Static dielectric matrix of a quasi-two-dimensional electron gas, and its one-subband limit

1. Premises and conventions

I want the static screening of a potential acting on electrons in a silicon inversion layer, with the oxide included through its image charge. I fix the model first.

Silicon fills z > 0 with permittivity ε_s = ε₀κ_s. Oxide fills z < 0 with permittivity ε₀κ_ox. Both regions are half-spaces, so there is no gate plane at a finite distance. The electrons live in z > 0, and their envelopes vanish at z = 0.

The unperturbed states are

ψ_nk(r, z) = ζ_n(z) exp(ik·r)/√A,  E_n(k) = E_n + ħ²k²/2m,

where r and k are in-plane vectors, A is the area and m is an isotropic in-plane mass. The ζ_n are real and orthonormal. I keep a finite set of subbands. Every state has the degeneracy g, the product of two spin directions and two equivalent valleys, so g = 4. The perturbation conserves spin and valley and acts equally on all g species.

U denotes the potential energy of an electron. I treat one in-plane Fourier component, U(z) exp(iq·r), with q > 0. Units are SI, and e is the positive elementary charge.

The many-body premise is the random-phase approximation (RPA): each electron responds as an independent particle to the total potential, which is the external one plus the Hartree potential of the induced density. The response is linear.

2. Coulomb interaction next to the oxide

I need the potential energy v(q; z, z′) felt at z because of an electron-density sheet exp(iq·r) δ(z − z′) with z′ > 0. Poisson's equation in silicon gives

(d²/dz² − q²) v = −(e²/ε_s) δ(z − z′).

A solution that decays for z → ∞ has the form

v = (e²/2ε_s q) [exp(−q|z − z′|) + γ exp(−q(z + z′))],  z > 0.

The first term carries the source: its slope jumps by −2q at z′, and the prefactor turns this into −e²/ε_s. The second term solves the homogeneous equation. In the oxide the decaying solution is

v = (e²/2ε_s q) t exp(qz),  z < 0.

At z = 0 both v and κ dv/dz are continuous. The two conditions read

(1 + γ) exp(−qz′) = t,
κ_s (1 − γ) exp(−qz′) = κ_ox t.

Dividing the second by the first gives κ_s(1 − γ) = κ_ox(1 + γ), hence

γ = (κ_s − κ_ox)/(κ_s + κ_ox).  (1)

For κ_s > κ_ox the image has the sign of the source, and it strengthens the repulsion. I write v = (e²/2ε_s q) G(q; z, z′), where G is the square bracket above.

3. Density response of independent electrons

Let ρ₀ be the equilibrium density matrix, diagonal with Fermi occupations f, and let δρ be its first-order change. In a static state the commutator of the full Hamiltonian with the full density matrix vanishes. To first order,

[H₀, δρ] + [U, ρ₀] = 0.

Its element between states a and b is

(E_a − E_b) δρ_ab + U_ab (f_b − f_a) = 0,

so that

δρ_ab = U_ab (f_a − f_b)/(E_a − E_b).  (2)

Since f depends on energy alone, numerator and denominator vanish together. For T > 0 I take the ratio at E_a = E_b as its limit. The case T = 0 is the limit T → 0.

The component exp(iq·r) connects b = (n, k) to a = (m, k+q), with the matrix element

U_mn = ∫ dz ζ_m(z) U(z) ζ_n(z).

The induced density is the sum of ψ_a ψ_b* δρ_ab over states and species. Its amplitude is

δn(z) = −Σ_mn ζ_m(z) ζ_n(z) Π_mn(q) U_mn,  (3)

with the polarizability

Π_mn(q) = (g/A) Σ_k [f_n(k) − f_m(k+q)] / [E_m(k+q) − E_n(k)].  (4)

I have pulled out a minus sign, so Π_mn is not negative: f falls with energy, and numerator and denominator therefore share their sign. A repulsive potential removes electrons. The substitution k → −k − q exchanges the roles of the two states and gives Π_mn = Π_nm.

4. The dielectric matrix

The induced density creates the Hartree potential

U_ind(z) = ∫ dz′ v(q; z, z′) δn(z′).

I take its matrix element between ζ_i and ζ_j and insert (3):

U_ind,ij = −(e²/2ε_s q) Σ_mn F_ijmn(q) Π_mn(q) U_mn,

F_ijmn(q) = ∫dz ∫dz′ ζ_i(z) ζ_j(z) G(q; z, z′) ζ_m(z′) ζ_n(z′).  (5)

The total potential is U = U_ext + U_ind. Solving for the external part gives

U_ext,ij = Σ_mn ε_ij,mn(q) U_mn,

ε_ij,mn(q) = δ_im δ_jn + (e²/2ε_s q) F_ijmn(q) Π_mn(q).  (6)

This is the static dielectric matrix. Its rows and columns are labelled by pairs of subbands. The screened potential follows from the external one by inverting this matrix; inverting one element at a time would drop the coupling between pairs. The oxide enters through G inside F, while Π is unaffected by it at given subband energies and occupations.

5. Reduction to one subband

Now let T = 0 and let subband 0 alone be occupied, with Fermi energy E_F below every other subband bottom. Let N be the electron number per area.

If m and n are both at least 1, all occupations in (4) are zero, and Π_mn = 0. This does not yet make the problem scalar, because Π_m0 with m ≥ 1 contains virtual transitions out of the occupied subband:

Π_m0(q) = (g/A) Σ_k f_0(k)/[E_m(k+q) − E_0(k)].

In each term E_m(k+q) ≥ E_m and E_0(k) ≤ E_F. The occupations sum to N. Therefore

0 < Π_m0(q) ≤ N/(E_m − E_F).  (7)

The form factors are bounded too. Both exponentials in G are at most 1, so |G| ≤ 1 + |γ|. The Cauchy–Schwarz inequality gives ∫|ζ_i ζ_j| dz ≤ 1. Hence |F_ijmn| ≤ 1 + |γ|, whatever the envelopes are.

To see the decoupling at work, I keep one empty subband, numbered 1, and apply an external potential that has the element U_ext,00 but no element between 0 and 1. I abbreviate w = e²/(2ε_s q). Since U_01 = U_10, the two relevant rows of (6) are

(1 + wF_0000Π_00) U_00 + 2wF_0001Π_01 U_01 = U_ext,00,
wF_0001Π_00 U_00 + (1 + 2wF_0101Π_01) U_01 = 0.

The row for the pair (11) does not feed back, since Π_11 = 0. Eliminating U_01 gives

U_ext,00/U_00 = 1 + wF_0000Π_00 − 2w²F_0001²Π_00Π_01/(1 + 2wF_0101Π_01).  (8)

By (7) the last term vanishes when E_1 − E_F → ∞ at fixed q and N. The same happens for any finite number of empty subbands: every column of (6) that contains an empty subband tends to a column of the unit matrix. The column (00) keeps its entries. The matrix is then block triangular, and its first row gives

U_00 = U_ext,00/ε(q),  ε(q) = 1 + (e²/2ε_s q) F(q) Π(q),  (9)

with F = F_0000 and Π = Π_00. This limit is the one-subband premise for everything below. The other elements of the potential are still screened by the charge in subband 0: U_ij = U_ext,ij − wF_ij00Π U_00.

6. The polarizability at T = 0

I measure energy from E_0. The occupied states fill a disc of radius k_F, and counting them gives N = g k_F²/4π, so

k_F = (4πN/g)^(1/2).  (10)

I choose k_x along q. Then

E(k+q) − E(k) = (ħ²/2m) q (q + 2k_x).

To separate the two occupations in (4), I cut out a narrow strip around k_x = −q/2. The map k → −k − q sends this strip into itself. The cut costs nothing as its width goes to zero. For q > 2k_F neither disc reaches the line k_x = −q/2. For q ≤ 2k_F the k_y integral of f(k) − f(k+q) vanishes at that line at least as fast as the square root of the distance from it, which leaves an integrable function after division by the energy difference.

Outside the strip I apply the map to the second occupation. It reproduces the first term, and

Π(q) = 2g P∫ d²k/(4π²) f(k)/[(ħ²/2m) q (q + 2k_x)],

where P marks the principal value. The k_y integral of f(k) is the chord length 2(k_F² − k_x²)^(1/2). With u = k_x/k_F and c = q/2k_F I obtain

Π(q) = [g m/(2π²ħ²c)] I(c),  I(c) = P∫₋₁¹ du (1 − u²)^(1/2)/(c + u).  (11)

To do the integral I multiply numerator and denominator by (1 − u²)^(1/2) and use

(1 − u²)/(c + u) = c − u + (1 − c²)/(c + u).

The part c − u integrates to πc, because ∫du (1 − u²)^(−1/2) = π and the odd part drops out. What remains is

I(c) = πc + (1 − c²) J(c),  J(c) = P∫₋₁¹ du/[(c + u)(1 − u²)^(1/2)].

With u = cos φ and then t = tan(φ/2),

J(c) = P∫₀^∞ 2 dt/[(c + 1) + (c − 1)t²].

For c > 1 the denominator has no zero, and the arctangent gives J = π/(c² − 1)^(1/2).

For 0 < c < 1 I put τ² = (1 + c)/(1 − c). Then J = [2/(1 − c)] P∫₀^∞ dt/(τ² − t²). The antiderivative is (1/2τ) ln|(τ + t)/(τ − t)|, which vanishes at t = 0 and at t → ∞. The two edges of the gap τ ± η contribute ln[(2τ − η)/η] − ln[(2τ + η)/η], up to the factor 1/2τ, and this goes to zero with η. So J = 0.

For c = 1 the integral is direct: I(1) = ∫du (1 − u)/(1 − u²)^(1/2) = π.

Collecting the cases,

I(c) = πc for c ≤ 1,  I(c) = π[c − (c² − 1)^(1/2)] for c > 1.

I insert this in (11) and restore q:

Π(q) = D₀ P(q),  D₀ = g m/(2πħ²),
P(q) = 1 − Θ(q − 2k_F) (1 − 4k_F²/q²)^(1/2).  (12)

Here Θ is the unit step and P(q) a function, no longer the principal-value mark. D₀ is the density of states per area: N = D₀E_F follows from (10) and E_F = ħ²k_F²/2m.

7. The scalar dielectric function

With (12) the prefactor in (9) becomes e²D₀/(2ε_s q). I define

q_TF = e²D₀/(2ε_s) = g m e²/(4πε_sħ²) = g/a_B,  a_B = 4πε_sħ²/(m e²).  (13)

The result is

ε(q) = 1 + (q_TF/q) F(q) [1 − Θ(q − 2k_F)(1 − 4k_F²/q²)^(1/2)].  (14)

N has dropped out of q_TF, because the density of states of a parabolic two-dimensional band does not depend on energy. The density enters (14) through k_F, and through F if the envelope changes with N.

I check the two ends of (14). For q → 0 both exponentials in G tend to 1, and normalization gives

F(0) = 1 + γ = 2κ_s/(κ_s + κ_ox).

Therefore q[ε(q) − 1] tends to

q_s = q_TF F(0) = g m e²/[2πε₀(κ_s + κ_ox)ħ²].  (15)

At long wavelength the gas sees the mean of the two dielectric constants, and q_s depends neither on the density nor on the shape of the envelope.

For q ≫ 2k_F, expanding the root gives P(q) → 2k_F²/q². With (10) this is Π → 2N/(ħ²q²/2m). The degeneracy has cancelled: each electron responds through two virtual transitions, to k + q and to k − q, each costing ħ²q²/2m.

Elastic scattering within the subband at T = 0 joins two points on the Fermi circle. If θ is the angle between them, q² = 2k_F²(1 − cos θ), so q = 2k_F sin(θ/2) ≤ 2k_F. The step in (14) is then inactive, and the screening that enters the mobility is

ε(q) = 1 + q_TF F(q)/q,  q = 2k_F sin(θ/2).  (16)

In the first Born approximation the rate for a static potential is proportional to |U_00|². Screening multiplies it by 1/ε(q)².

8. Form factor with the image term

For numbers I need an envelope. I choose the Fang–Howard form

ζ_0(z) = (b³/2)^(1/2) z exp(−bz/2),  z > 0,

which is normalized and has the mean depth ⟨z⟩ = 3/b. I set x = q/b and measure lengths in units of 1/b, so that the density profile is p(z) = z² exp(−z)/2.

For the direct term I first compute the overlap of two profiles shifted by s ≥ 0:

C(s) = ∫₀^∞ dz p(z) p(z + s) = (1/4) exp(−s) ∫₀^∞ dz z²(z + s)² exp(−2z).

The three moments of exp(−2z) are ∫z⁴ = 3/4, ∫z³ = 3/8 and ∫z² = 1/4. So

C(s) = exp(−s)(3 + 3s + s²)/16.

Both orderings of z and z′ contribute equally, and the direct part is

2∫₀^∞ ds C(s) exp(−xs) = (1/8)[3/(1 + x) + 3/(1 + x)² + 2/(1 + x)³] = (8 + 9x + 3x²)/[8(1 + x)³].

The image part factorizes into γ times the square of ∫p(z) exp(−xz) dz = 1/(1 + x)³. Altogether

F(q) = (8 + 9x + 3x²)/[8(1 + x)³] + γ/(1 + x)⁶,  x = q/b.  (17)

At x = 0 this returns 1 + γ, as required by (15).

9. Numerical illustration: Si(100) MOSFET model

I take N = 10¹² cm⁻² and g = 4. For silicon I use the compiled static dielectric constant κ_s = 11.7 (Ioffe Institute, 300 K) as the input of this T = 0 model. The remaining parameters are assumed: κ_ox = 3.9 for the oxide, m = 0.19 electron masses in the plane, and a mean depth ⟨z⟩ = 3 nm, which sets b = 1.00 nm⁻¹. All results below are those of the model.

The lengths and wave vectors are:

a_B = 3.26 nm
q_TF = 4/a_B = 1.23 nm⁻¹
k_F = 0.177 nm⁻¹
γ = 0.500
q_s = 1.84 nm⁻¹

The Fermi energy is N/D₀ = 6.30 meV above E_0. The one-subband premise therefore requires that the next subband bottom lie above this energy, with a gap large enough for the last term of (8) to be dropped.

I evaluate (14) with (17) at four wave vectors. The last entry in each line sets γ = 0, which means that silicon replaces the oxide while the envelope is kept.

q = k_F/2: F = 1.16, P = 1, ε = 17.0, with γ = 0: 12.8
q = k_F: F = 0.930, P = 1, ε = 7.44, with γ = 0: 6.14
q = 2k_F: F = 0.663, P = 1, ε = 3.30, with γ = 0: 3.01
q = 3k_F: F = 0.513, P = 0.255, ε = 1.30, with γ = 0: 1.28

The image term raises ε in every line, since γ > 0. Up to 2k_F the decrease of ε comes from F(q)/q; beyond 2k_F the factor P adds to it.

At q = 2k_F the dielectric function has a kink, beyond which it falls below its continuation with P = 1; the curve for γ = 0 lies below the full result throughout, most visibly at small q. Plotted is ε(q) from (14) and (17) on a logarithmic scale against q/k_F, with N = 10¹² cm⁻², ⟨z⟩ = 3 nm and the other material parameters held at the values above.

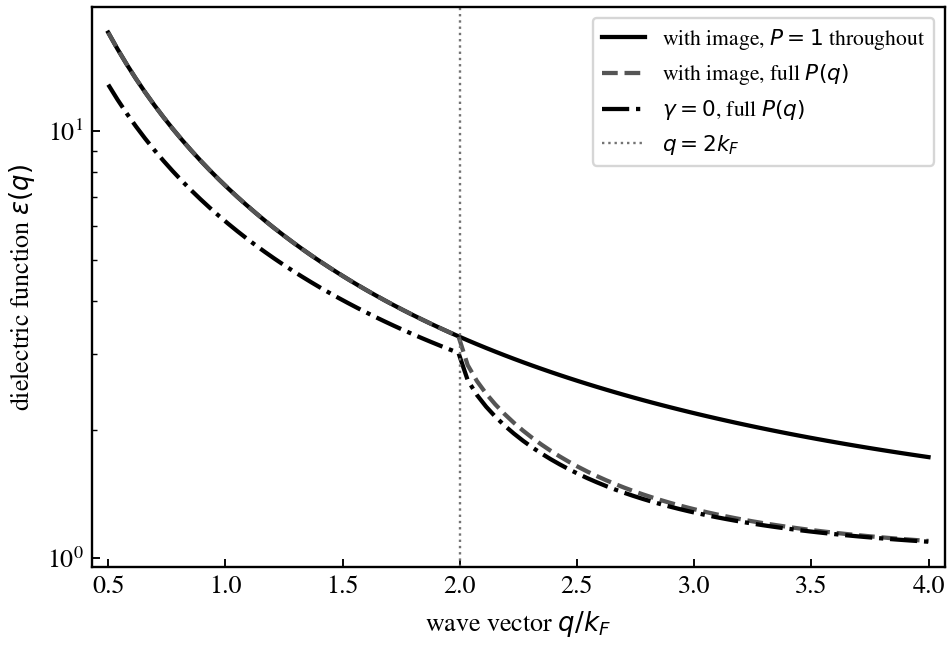

For backscattering, q = 2k_F, the model gives ε = 3.30. By (16) and the Born rule, screening reduces the rate of this process to 0.0921 of the rate that the same external potential would cause without screening.